# Cumulants of a dispersion tail: limits and scaling

## Expansion and Gaussian limit

I work in the classical canonical ensemble at fixed $N,V,T$, with $\beta=1/k_BT$ and potential energy $U_0+\lambda\Delta U$. States 0 and 1 have $\lambda=0$ and $1$. The ratio of partition functions gives Zwanzig's formula,

$$\Delta A(\lambda)=-\frac{K(-\beta\lambda)}{\beta},\qquad K(t)=\ln\langle e^{t\Delta U}\rangle_0=\sum_{n\ge1}\frac{\kappa_nt^n}{n!},$$

which defines the cumulants $\kappa_n$ of $\Delta U$ in state 0. Differentiation gives $\langle\Delta U\rangle_\lambda=K'(-\beta\lambda)$. If the radius of convergence exceeds $\beta$, then at $\lambda=1$

$$\Delta A=\kappa_1-\frac{\beta\kappa_2}{2}+\frac{\beta^2\kappa_3}{6}-\dots,\qquad \langle\Delta U\rangle_1=\kappa_1-\beta\kappa_2+\frac{\beta^2\kappa_3}{2}-\dots$$

Eliminating $\kappa_2$, I get

$$\Delta A=\frac{\langle\Delta U\rangle_0+\langle\Delta U\rangle_1}{2}-\frac{\beta^2\kappa_3}{12}+\dots$$

For Gaussian $\Delta U$ with variance $s^2$, completing the square gives $K=\kappa_1t+s^2t^2/2$. The series terminate:

$$\Delta A=\langle\Delta U\rangle_0-\frac{\beta s^2}{2},\qquad \langle\Delta U\rangle_1=\langle\Delta U\rangle_0-\beta s^2,\qquad \Delta A=\frac{\langle\Delta U\rangle_0+\langle\Delta U\rangle_1}{2}.$$

## Model and dimensionless groups

I model liquid N₂ at 77 K by $N$ = 500 single-site molecules, with assumed Lennard-Jones parameters $\varepsilon/k_B$ = 95 K and $\sigma$ = 0.37 nm and an assumed density $\rho$ = 17 nm⁻³. State 0 is the repulsive Weeks–Chandler–Andersen (WCA) fluid, and $\Delta U$ sums the tail $-\varepsilon u$ over pairs. With $z=(r/\sigma)^3$ for separation $r$,

$$u=1\quad(z\le\sqrt2),\qquad u=4(z^{-2}-z^{-4})\quad(z>\sqrt2).$$

For the statistics of state 0 I assume a cell model. No neighbour lies within $\sigma$ of a molecule. Beyond that, space is cut into cells of volume $p/\rho$, each occupied with probability $p=1-q$. All cells are independent, including those around different molecules; a factor $1/2$ corrects for counting pairs twice, and sums over cells become integrals. A region's neighbour count then has variance $q$ times its mean. I assume $p$ = 0.9, and all numbers below belong to this model.

An occupied cell multiplies the weight $e^{-\beta\lambda\Delta U}$ by $e^{xu}$, where $x=\beta\lambda\varepsilon$. Logarithms of independent averages add, so

$$-\beta\Delta A=MF(x),\qquad F(x)=\int_1^\infty\ln(q+pe^{xu})\,dz,\qquad M=\frac{2\pi N\rho\sigma^3}{3p}.$$

Three groups remain: the coupling $x$, the occupancy $p$ and the size $N\rho\sigma^3$. At $\lambda=1$, $x$ = 1.23, and $\rho\sigma^3$ = 0.861.

## Weak coupling

Expanding the logarithm, with $J_n=\int_1^\infty u^n\,dz$, gives

$$\kappa_1=-M\varepsilon pJ_1,\qquad \kappa_2=M\varepsilon^2pqJ_2,\qquad \kappa_3=M\varepsilon^3pq(p-q)J_3,$$

where $J_1$ = 2.77, $J_2$ = 1.37 and $J_3$ = 1.07. The second term of $\Delta A$ relative to the first is $xqJ_2/2J_1$ = 0.0305. The third relative to the second has magnitude

$$R=\frac{x|p-q|J_3}{3J_2},$$

here 0.256. The Gaussian form therefore emerges as $x\to0$, with a relative correction to its fluctuation term that is linear in $x$.

The logarithm's singularities nearest the origin lie at $xu=\ln(q/p)\pm i\pi$. Since $u$ takes its maximum of 1 over a finite interval, the radius of convergence is

$$x_c=\sqrt{\pi^2+\ln^2(q/p)}.$$

This is 3.83, or $\lambda$ = 3.11, so the series converges for the full tail.

## Strong coupling

I rewrite

$$F=xJ_1+\int_1^\infty\ln(p+qe^{-xu})\,dz.$$

For $x>0$ the integral is negative, so $\Delta A>\lambda\kappa_1/p$, the energy with every cell filled. For $x\gg1$ its integrand varies at $z\sim\sqrt x$, where $u\simeq4/z^2$. I substitute $z=2\sqrt x\,y$, extend the range to zero, and subtract the added interval, where the integrand tends to $\ln p$:

$$F=xJ_1-2C\sqrt x-\ln p+O(x^{-1/2}),$$

$$C=-\int_0^\infty\ln(p+qe^{-1/y^2})\,dy=\int_0^\infty\frac{2q\,dv}{q+pe^{v^2}}.$$

The remainder comes from the $z^{-4}$ term of $u$, and $C$ = 0.183. Thus $\Delta A$ becomes linear in $\lambda$, with relative correction $-2C/(J_1\sqrt x)$. The Gaussian form is quadratic in $\lambda$ and crosses the filled-cell bound at $x_G=2J_1/(pJ_2)$ = 4.49, or $\lambda$ = 3.64.

The figure compares the full integral with its weak- and strong-coupling forms, showing $\Delta A-\lambda\kappa_1$ per molecule in units of $k_BT$ at $p$ = 0.9 and $\rho\sigma^3$ = 0.861. The Gaussian and three-cumulant curves follow the full result at small $x$ but leave it on opposite sides well before $x_c$. The full result approaches the strong-coupling form and stays above the filled-cell bound, which the Gaussian curve violates beyond $x_G$.

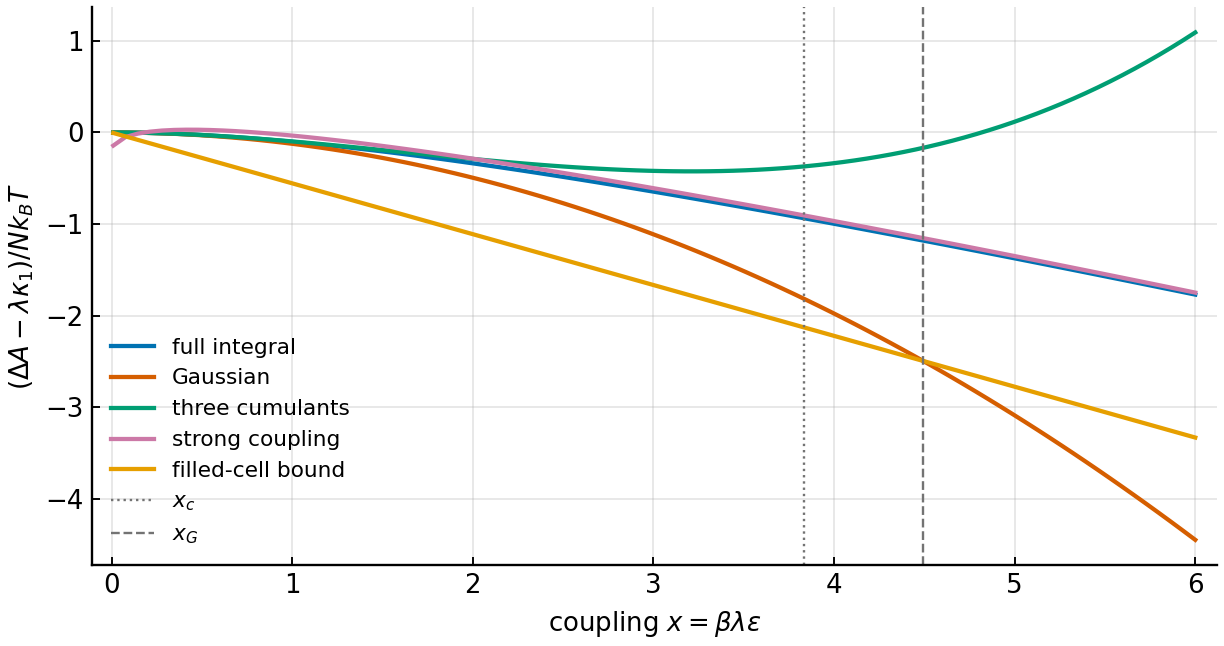

## Occupancy

For $p(e^x-1)\ll1$,

$$\frac Fp=\int_1^\infty(e^{xu}-1)\,dz-\frac p2\int_1^\infty(e^{xu}-1)^2dz+O(p^2),$$

whose leading term describes Poisson-distributed neighbours. For $q\ll1$,

$$F=xJ_1-q\int_1^\infty(1-e^{-xu})\,dz+O(q^2).$$

Every cumulant beyond the first then vanishes in proportion to $q$. Suppressing fluctuations drives $\Delta A$ to $\lambda\kappa_1$, while $R$ tends to the finite value $xJ_3/3J_2$. Between these regimes, $\kappa_3$ changes sign at $p=1/2$.

## Size

Every cumulant is proportional to $N$. The skewness $\kappa_3/\kappa_2^{3/2}$ therefore falls as $N^{-1/2}$, yet $R$ is independent of $N$, and the absolute error of the Gaussian formula grows as $N$.

Size also controls sampling. The relative variance of the weight in state 0 is

$$e^{K(-2\beta\lambda)-2K(-\beta\lambda)}-1=e^{N/N^*}-1,\qquad \frac{N}{N^*}=M[F(2x)-2F(x)].$$

It is linear in $N$ for $N\ll N^*$ and exponential for $N\gg N^*$. At weak coupling the exponent is $(\beta\lambda)^2\kappa_2-(\beta\lambda)^3\kappa_3+\dots$, so $N^*\propto x^{-2}$. For the full tail $N^*$ = 5.5. Bringing the relative variance of the mean weight down to one at my $N$ takes 2 × 10³⁹ independent samples.

## Numbers for the full tail

| Estimate | $\Delta A/N$ (kJ/mol) | Total error ($k_BT$) |
|---|---|---|
| First cumulant | -3.948 | 73.6 |
| Two cumulants (Gaussian) | -4.068 | -20.4 |
| Three cumulants | -4.037 | 3.6 |
| End-point average | -4.031 | 8.5 |
| Full integral $F$ | -4.042 | reference |

The skewness is 0.056, yet the two-cumulant formula lies 20.4 $k_BT$ too low. The end-point average errs by less and in the opposite direction, in line with the leading errors $-\beta^2\kappa_3/6$ and $+\beta^2\kappa_3/12$ of the two estimates.